Dear colleague,

Your ramp experiment can be turned into a failure temperature once we agree on when a diffusion barrier has failed. Here is the calculation as a worked problem. It uses the geometry of a TaN film under copper, but the two diffusion parameters are assumed, so the temperatures belong to a model nitride barrier and are not data for TaN.

PROBLEM

A uniform barrier film of thickness L = 10 nm lies under copper. It contains no copper at the start. From T₀ = 300 K it is heated at the constant rate b = 0.1 K/s, so that T = T₀ + bt. Copper moves through the film with the diffusivity

D(T) = D₀ exp(−E/(kT)),

where k is the Boltzmann constant, T is the absolute temperature, and the assumed parameters are D₀ = 0.001 cm²/s and E = 2 eV. D depends on neither position nor concentration. The barrier counts as failed when the integrated diffusivity

Θ = ∫ D dt

reaches L²/a, with the criterion constant a = 4.

(a) What copper concentration at the far side of the film does this criterion stand for? Take a constant concentration c_s at the copper side, and let the medium continue beyond the film with the same diffusivity.
(b) Derive an equation for the failure temperature Tf when E ≫ kTf, and solve it.
(c) Bracket the error that the approximation in (b) makes.
(d) How long must the film be held at constant temperature Tf to reach the same criterion?
(e) Find Tf for the rate b₂ = 1 K/s, and for a film of half the thickness at the original rate.
(f) Suppose that you know the failure temperatures at both rates, but not E. How do you obtain E from them?

SOLUTION

(a) Meaning of the criterion

Let z be the depth below the copper side. Since D depends on time alone, the diffusion equation is

∂c/∂t = D(t) ∂²c/∂z².

With dΘ = D dt it becomes

∂c/∂Θ = ∂²c/∂z².

The heating program has dropped out, and Θ, an area, plays the part of time. For a constant c_s at z = 0 and an initially empty half-space, the solution is

c = c_s erfc(z/(2√Θ)).

At z = L and Θ = L²/a this gives

c(L)/c_s = erfc(√a/2) = 0.157.

A fixed a therefore means a fixed relative concentration at the far side, whatever the heating rate. In our case the required integrated diffusivity is L²/a = 25 nm².

(b) Failure temperature

On the ramp dt = dT/b, so the criterion reads

(D₀/b) ∫ exp(−E/(kT)) dT = L²/a, integrated from T₀ to Tf.   (1)

Two functions help here, both with the unit kelvin:

J(T) = ∫ exp(−E/(kT′)) dT′, integrated from 0 to T,
G(T) = (kT²/E) exp(−E/(kT)).

Differentiate G by the product rule. The factor T² contributes 2kT/E, and the exponential contributes (kT²/E) · E/(kT²) = 1. Hence

dG/dT = (1 + 2kT/E) exp(−E/(kT)).

G vanishes as T → 0, so G(T) is the integral of this expression from 0 to T. Over that range the bracket lies between 1 and its value at the upper end. This gives

J(T) < G(T) < (1 + 2kT/E) J(T).   (2)

When E ≫ kT, the ratio G/J tends to 1, and J may be replaced by G.

The integral in (1) is J(Tf) − J(T₀). Dropping J(T₀) amounts to starting the ramp at absolute zero. By (2), J(T₀) is smaller than G(T₀). Relative to the required value of the integral, bL²/(aD₀) = 2.50 × 10⁻¹¹ K, this is at most

r = G(T₀) aD₀/(bL²) = 3.9 × 10⁻²³.

With both replacements, (1) becomes the equation we want:

D₀ (kTf²/(bE)) exp(−E/(kTf)) = L²/a.   (3)

To solve it, put u = E/(kTf). Then kTf²/E = E/(ku²), and (3) turns into

u² exp(u) = Λ, with Λ = aD₀E/(kbL²).   (4)

The left side of (4) rises steadily from zero for u > 0, so there is one positive root. Taking the square root and dividing by 2 gives (u/2) exp(u/2) = √Λ/2. The Lambert function W is the inverse of w exp(w) for w ≥ 0, and therefore

u = 2W(√Λ/2), Tf = E/(2kW(√Λ/2)).   (5)

Now the numbers, with their units:

E/k = 23209 K
E/(kb) = 2.32 × 10⁵ s
D₀/L² = 1.00 × 10⁹ s⁻¹
Λ = 4 × (D₀/L²) × E/(kb) = 9.28 × 10¹⁴, a pure number
u = 27.81
Tf = (E/k)/u = 834.5 K

(c) Error of the approximation

Let Tx be the temperature that satisfies (1) without replacing J by G and without dropping J(T₀). I'll bracket it from both sides.

Lower bound: J(Tx) exceeds bL²/(aD₀), which equals G(Tf) by (3). Since G(Tx) > J(Tx) and G increases with temperature, Tx > Tf. Equation (3) thus predicts failure slightly too early.

Upper bound: by (2), J(Tx) is larger than G(Tx)/(1 + 2kTx/E). At the same time J(Tx) is smaller than (1 + r)bL²/(aD₀). Written with v = E/(kTx), the two statements combine to

v(v + 2) exp(v) > Λ/(1 + r).

The left side increases with v. If v₊ is the value at which both sides are equal, then v > v₊, and Tx < T₊ = E/(kv₊). Numerical solution for v₊ gives T₊ = 836.41 K. The bracket is

834.46 K < Tx < 836.41 K.

Solving (1) numerically, with the integral starting at T₀, gives Tx = 836.35 K, inside the bracket. For this model the error of (3) is 1.9 K.

(d) Equivalent hold

At constant temperature Tf, the integrated diffusivity after a time t is D(Tf)t. Comparing this with (3) shows that the criterion is met after

t_h = kTf²/(bE) = Tf/(ub) = 300 s.

As a check, the diffusivity at Tf is D₀ exp(−u) = 0.0833 nm²/s. Multiplied by t_h, it gives 25 nm², the value of L²/a found in (a).

The ramp itself lasts (Tf − T₀)/b = 5340 s. The hold is shorter because the diffusivity grows so steeply along the ramp. During the last t_h seconds before Tf, the temperature rises by bt_h = 30.0 K. Numerical integration of D over this interval gives 67 percent of the Θ collected between T₀ and Tf. When you check the thermometry, this is the interval that carries most of the weight.

(e) Other rates and thicknesses

For b₂ = 1 K/s, equation (4) has Λ = 9.28 × 10¹³. Its root is u = 25.67, and

Tf(b₂) = 904.1 K.

The faster ramp raises the failure temperature by 69.6 K.

A slope formula is handy for small changes of rate. The logarithm of (4) is u + 2 ln u = ln Λ. At fixed L, a, D₀ and E, a change of b gives

(1 + 2/u) du = −d ln b.

Since Tf = E/(ku), we also have du/u = −dTf/Tf. Together these yield

dTf/d ln b = Tf/(u + 2) = kTf²/(E + 2kTf).   (6)

At the original rate the slope is 28.0 K per unit of ln b. Multiplied by ln(b₂/b), it would predict a rise of 64.4 K. The full solution gives more because the slope (6) itself increases with Tf.

Solution (5) is compared here with a straight line through the failure temperature at the original rate, drawn with the slope (6) at that point, for L = 10 nm, a = 4, D₀ = 0.001 cm²/s and E = 2 eV. The two touch at 0.1 K/s, and on either side the line runs below the solution, by an amount that grows with the change of rate.

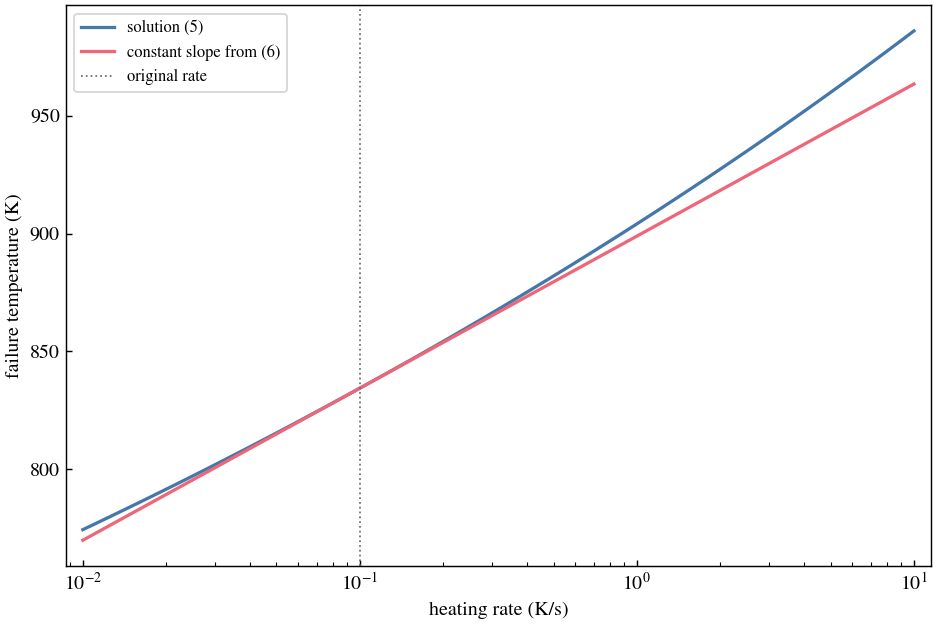

The thickness enters (4) through the product bL². Halving L therefore has the same effect as dividing the heating rate by 4. The root of (4) then gives

Tf(L/2) = 797.3 K,

which is 37.1 K below the value for the full thickness.

(f) Activation energy from two ramps

Rearrange (3) so that the heating rate stands on the left, and take the logarithm of the numerical values in fixed units:

ln(b/Tf²) = ln(aD₀k/(EL²)) − E/(kTf).

The first term on the right is the same for two ramps on equal films with the same criterion. Let T₁ and T₂ be the failure temperatures at the rates b₁ = b and b₂. Subtracting the two equations removes that term:

E = k ln(b₂T₁²/(b₁T₂²)) / (1/T₁ − 1/T₂).   (7)

You need neither D₀, nor L, nor a.

To test (7) on data that were not generated by (3), use the numerical solutions of the full criterion (1):

T₁ = 836.35 K at 0.1 K/s
T₂ = 906.47 K at 1 K/s

The logarithm in (7) is 2.142, and the difference of the reciprocal temperatures is 9.250 × 10⁻⁵ K⁻¹. Their quotient times k is

E = 1.995 eV.

The input was 2 eV, so the two-ramp formula returns a value that is low by 0.25 percent. This deviation comes from the approximation of J by G, since T₁ and T₂ carry no reading error here.

For the original film and ramp, the answer is thus Tf = 834.5 K from (5), or 836.3 K from the full integral. Both rest on the assumed D₀ and E. With your own two failure temperatures, (7) supplies E, and (3) then supplies the combination aD₀/L².